The scattering time $\tau$ of this carrier is printed nowhere on the slide. Let's get it from the curves, twice.

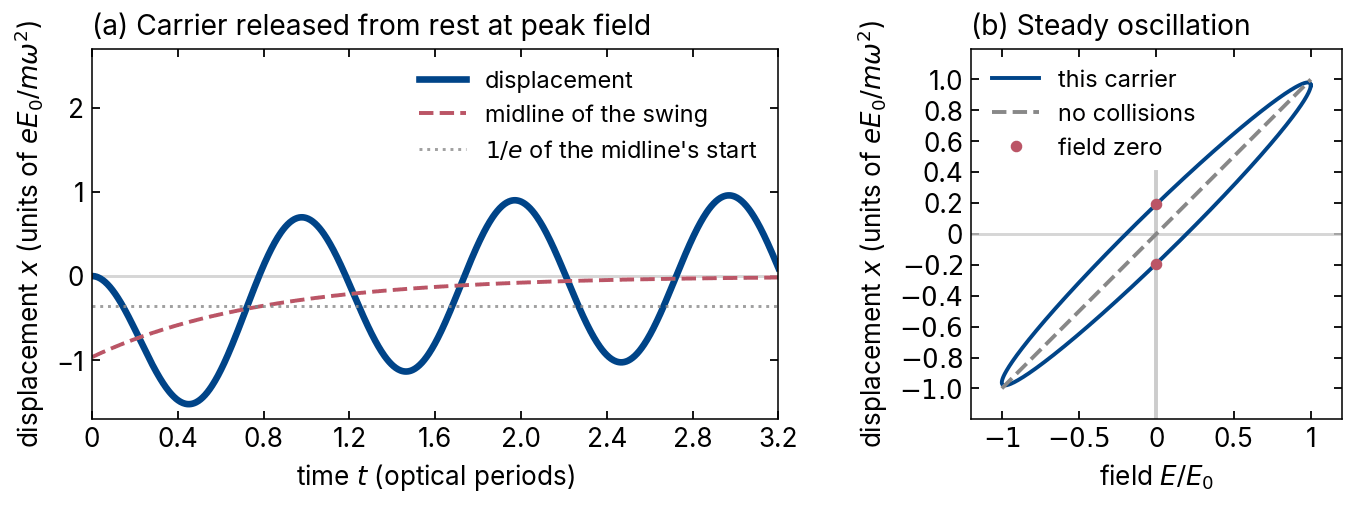

This is the Drude model: a negative charge, driven by light of angular frequency $\omega$, losing its mean momentum at the rate $1/\tau$. Start on the left. The blue swing begins off-centre, and its midline, the dashed red curve, relaxes to zero as $e^{-t/\tau}$. Follow it to the dotted line and read the time straight below. That is $\tau$ in optical periods. Multiply by $2\pi$, because one period is $2\pi$ of phase, and write down your $\omega\tau$.

Now forget the start-up and come over to the right, where only the steady oscillation is left. Drag makes the displacement miss perfect step with the field, and that opens the loop. At the right-hand edge the field peaks, so the height there is the in-phase part. At the red dots the field is zero, so their height is the out-of-phase part. The equation of motion makes the ratio of the two exactly $1/\omega\tau$. I read just under 0.2 over just under 1, so about 0.2, and $\omega\tau\approx5$.

Compare that with what you wrote down. One number came from a decay, the other from a motion that no longer decays at all. They agree because the same drag erases the start and opens the loop. And neither reading needed the mass or the field strength: those sit in the vertical unit, which cancels.

The loop also tells you what a phase shifter would cost. The in-phase part shifts the light's phase; the out-of-phase part absorbs. Put a few such carriers into a transparent medium, few enough to change its permittivity only slightly, and let them shift the phase by $\pi$. The power then falls by $e^{-2\pi/\omega\tau}=e^{-1.26}\approx0.28$. Nearly three quarters of the light is gone. Adding carriers at the same $\tau$ shortens the device, but the loss stays: both parts grow together, and the ratio you read at the dots doesn't move.